Margin comments on the mask error factor of three-beam line-space imaging

The result under comment. A binary grating of pitch p and clear width w is imaged with on-axis coherent light, and the orders 0 and ±1 alone are collected. A fixed intensity threshold turns the image into a printed space of width c. Then

dc/dw = [1 + 2 cos(πw/p) cos(πc/p)] / [2 sin(πw/p) sin(πc/p)],

and this equals 1/2 at w = c = p/2.

Conventions. All widths are at wafer scale, so a width on the mask is divided by the reduction ratio before it enters. The mask is thin, with transmission 1 in the clear part and 0 elsewhere. The image is scalar, in focus and free of aberrations, and the pupil passes each collected order with equal weight. Intensity is relative to that of an open field. Write u = w/p, v = c/p and M = dc/dw, with u and v between 0 and 1.

1. To "the orders 0 and ±1 alone": where the formula comes from

With x = 0 at the centre of a clear part, order m has the amplitude sin(πmu)/(πm), and order 0 has the amplitude u. The three collected orders add to the field

E(x) = u + (2/π) sin(πu) cos(2πx/p).

The edge of the printed space lies at x = c/2, where the field equals t, the positive square root of the threshold intensity:

u + (2/π) sin(πu) cos(πv) = t.

At fixed t, the differential of the left side vanishes:

[1 + 2 cos(πu) cos(πv)] du − 2 sin(πu) sin(πv) dv = 0.

Since dc/dw = dv/du at fixed p, this is the stated formula. The line has width p − c and its opaque mask feature has width p − w, so the line has the same error factor as the space.

2. To "a printed space": which pairs (w, c) can occur

The field falls steadily from x = 0 to x = p/2. At p/2 it can be negative, and its square can then exceed the threshold and print a second space. A single space per period requires E(p/2) > −t, which rearranges to

1 − cos(πv) < πu / sin(πu).

This condition also guarantees t > 0. If E(p/2) is negative, then t > −E(p/2) > 0; otherwise t > E(p/2) ≥ 0.

For u → 0 the right side tends to 1, so a very narrow clear part can print spaces up to half a pitch. For u = 1/2 the limit is cos(πv) = 1 − π/2. At a pitch of 800 nm this is c = 555 nm.

3. To the absence of λ and NA: dimensional analysis

The lengths are c, w, p and the wavelength λ; NA and t are pure numbers. Order m passes the pupil when |m|λ/p ≤ NA, so λ and NA enter through the group pNA/λ. Hence c/p is a function of w/p, t and pNA/λ. The last group acts through the integer N, the highest order collected:

N = integer part of pNA/λ.

The formula belongs to N = 1, that is, to λ/NA ≤ p < 2λ/NA. Inside this window a change of λ or NA leaves M unchanged at fixed p, w and c. If p, w and c are all multiplied by one factor and N stays 1, M is again unchanged.

For i-line exposure, with the wavelength set to 365 nm, and NA = 0.60, the window runs from 608 nm to 1220 nm. The pitch of 800 nm lies inside it, with pNA/λ = 1.32.

4. To the edges of that window: a jump at half duty

For p < λ/NA, order 0 alone passes. The image is uniform, and no edge exists whose motion M could describe.

For a general N ≥ 1 the edge field is

u + Σ (2/(πm)) sin(πmu) cos(πmv), with m from 1 to N.

Differentiation at fixed threshold gives

M = [1 + 2Σ cos(πmu) cos(πmv)] / [2Σ sin(πmu) sin(πmv)].

At u = v = 1/2 each even m contributes 1 to the cosine sum, and each odd m contributes 1 to the sine sum. Therefore

M = N/(N + 1) for odd N, M = (N + 1)/N for even N.

So M jumps from 1/2 to 3/2 when p reaches 2λ/NA. The second order has zero amplitude at w = p/2, and the image of the perfect mask is the same on both sides of the jump. The derivative of that amplitude with respect to w is not zero, however, and M measures the derivative. For large pNA/λ the value tends to 1, with a deviation of at most 1/N.

5. To the value 1/2: a saddle, not a minimum

Set u = 1/2 + δ and v = 1/2 + η. The formula becomes

M = [1 + 2 sin(πδ) sin(πη)] / [2 cos(πδ) cos(πη)],

and to second order

M ≈ 1/2 + (π²/4)(δ² + 4δη + η²).

Along η = δ the correction is +3π²δ²/2. Along η = −δ it is −π²δ²/2. The point w = c = p/2 is therefore a saddle of M: printing at size away from half duty raises M, while opposite shifts of mask width and printed width lower it.

6. To "fixed threshold": the range of the linear rule at half duty

A dose that prints c = p/2 from w = p/2 has t = 1/2, so the threshold intensity is 1/4. Keep this dose and let w change by Δw = pδ. The edge equation then gives

sin(πη) = πδ / [2 cos(πδ)].

Expansion to third order yields

Δc ≈ (Δw/2) [1 + (13π²/24)(Δw/p)²].

There is no quadratic term, because the equation is odd in δ and η together. The correction reaches a fraction ε of the linear term at

|Δw| = (p/π) √(24ε/13),

which is 34.6 nm at this pitch for ε = 0.01.

For numbers on the mask, take an assumed reduction ratio of 5 and an assumed mask width error of 20 nm. At wafer scale the error is 4 nm, and at half duty the linear rule gives Δc = 2 nm.

7. To "w = c": printing at size over all duty ratios

If the dose is set so that c = w, the formula reduces to

M = 3/[2 sin²(πw/p)] − 1.

Its lowest value is 1/2, at half duty. The crossover M = 1 lies at sin²(πw/p) = 3/4, hence at w = p/3 and w = 2p/3. Between these widths the print reduces a mask error; outside them it enlarges the error. At the given pitch the two crossovers are 267 nm and 533 nm.

For w much smaller than p,

M ≈ 3p²/(2π²w²) − 1/2 + π²w²/(10p²).

The second term is π²w²/(3p²) times the first in magnitude. It reaches one tenth of the first at w = (p/π)√(3/10), which is 139 nm here.

The table holds p at 800 nm and sets c = w in each row. The threshold intensity is [u + sin(2πu)/π]², so each row has its own dose. The last column keeps the first two terms of the expansion.

w = c (nm) | threshold intensity | M | two-term M
100 | 0.123 | 9.24 | 9.23
200 | 0.323 | 2 | 1.93
300 | 0.360 | 0.757 | 0.581
400 | 0.250 | 0.500 | 0.108

8. To "pitch p": a fixed feature in a varying pitch

Hold w = c = λ/(2NA), which is 304 nm in this setting, and reset the dose at each pitch so that the space prints at size. At p = λ/NA the duty is one half and M = 1/2. At p = 3λ/(2NA) it is one third and M = 1. As p approaches 2λ/NA from below, the duty approaches one quarter and M approaches 2. Thus M grows by a factor of 4 across the three-beam window, though the feature itself does not change.

9. To small w at a fixed printed width: a mask error acts as a dose error

Let u tend to 0 at fixed v < 1/2. Expansion of numerator and denominator gives

M ≈ [1 + 2 cos(πv)]/[2πu sin(πv)] + πu[1 − 4 cos(πv)]/[12 sin(πv)].

The leading term scales as p/w. At size M scales as (p/w)² instead, because sin(πv) then shrinks together with u.

The cause of the leading term appears when the mask error is compared with a dose error. A relative dose D multiplies the intensity, so the edge obeys D E² = constant, and

dc/d(ln D) = p t/[4 sin(πu) sin(πv)].

Dividing M by this sensitivity gives the dose change equivalent to a mask error:

d(ln D) = 2[1 + 2 cos(πu) cos(πv)] dw/(p t).

For u → 0 the edge field is t ≈ u[1 + 2 cos(πv)], and the equivalent dose change becomes 2 dw/w. All three amplitudes are then proportional to w, so the whole image scales as w² without a change of shape.

At half duty the dose sensitivity is p/8. A dose change of one hundredth moves c by 1 nm in this setting, to first order.

10. To small c: the opening of a space

The formula is unchanged when u and v are exchanged. For c → 0 the leading term is therefore

M ≈ [1 + 2 cos(πu)]/[2πv sin(πu)].

This divergence is the slope of a square root. Let u₀ < 2/3 be the duty at which the peak field just equals t. Expansion of the edge equation about u = u₀ and v = 0 gives

v² ≈ (u − u₀)[1 + 2 cos(πu₀)]/[π sin(πu₀)].

So c grows as the square root of w − w₀, with w₀ = pu₀, and M ≈ c/[2(w − w₀)].

For the half-duty dose, t = 1/2, the opening lies at u₀ = 1/2 − y/π, where y is the positive root of y = 2 cos y. This gives w₀ = 138 nm. At w = w₀ + 10 nm the leading forms give c = 116 nm and M = 5.79.

11. To large w and large c: the opposite limits

The formula is also unchanged when u and v are replaced by 1 − u and 1 − v. With s = 1 − u → 0 at fixed v,

M ≈ [1 − 2 cos(πv)]/[2πs sin(πv)] + πs[1 + 4 cos(πv)]/[12 sin(πv)].

The leading term is positive for c > p/3 and negative for c < p/3. At c = p/3 it vanishes, and M is then proportional to s.

For c → p the line closes, and M ≈ [1 − 2 cos(πu)]/[2π(1 − v) sin(πu)]. Comment 2 then requires πu > 2 sin(πu). At this pitch the closing of a line without a second space needs w > 483 nm.

12. To the numerator: where the error factor vanishes

M is zero when cos(πu) cos(πv) = −1/2. Two branches satisfy this equation.

On the branch with u < 1/2 one has cos(πu) ≥ 1/2, hence u ≤ 1/3, and 1 − cos(πv) ≥ 3/2. The ratio πu/sin(πu) rises with u and is at most 2π/(3√3) there, which is below 3/2. Comment 2 excludes this branch.

On the branch with u > 1/2 one has v ≤ 1/3 and 1 − cos(πv) ≤ 1/2, while πu/sin(πu) exceeds 1. This branch is allowed. A printed space narrower than p/3 therefore has a mask width, between 2p/3 and p, at which M = 0. Beyond that width M is negative: a wider clear part prints a narrower space, because the first orders weaken faster than order 0 gains.

On the zero line the second derivative of v with respect to u at fixed t is −π cot(πv). The leading change is then

Δc ≈ −(π/2) cot(πc/p) (Δw)²/p.

For c = 200 nm the zero lies at w = 600 nm, with a threshold intensity of 1.14. The threshold lies above the open-field intensity, so a large clear area does not print at this dose. The wafer-scale error of comment 6 changes c by −0.0314 nm.

13. To the choice of dose: the lowest M for a given mask

Fix u between 1/2 and 2/3 and vary v through the dose. The derivative of M with respect to v vanishes at

cos(πv) = −2 cos(πu).

There M takes the value

M = √[1 − 4 cos²(πu)] / [2 sin(πu)].

M tends to +∞ for both v → 0 and v → 1, so this single stationary point is a minimum. It satisfies comment 2, since cos(πv) ≥ 0 while πu/sin(πu) > 1. The minimum is 1/2 at u = 1/2 and lies below 1/2 for larger u, because 1 − 4 cos²(πu) is then smaller than sin²(πu). It falls to 0 as u → 2/3, where the optimum c also tends to 0.

For a clear width of 440 nm the optimum is c = 319 nm, with M = 0.481. Beyond w = 2p/3 the minimum is absent: M tends to −∞ for c → 0, and the zero of comment 12 takes its place as the marked point on the curve.

The plot below shows M against the printed width c for four clear widths w at a pitch of 800 nm, with c varied through the dose. From half duty upwards the minimum moves to smaller c and becomes lower. The curve for w = 600 nm has no minimum and passes through zero at c = 200 nm.

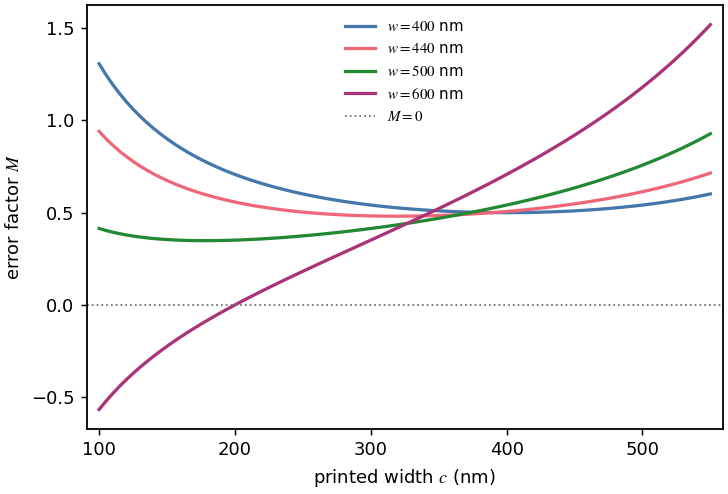

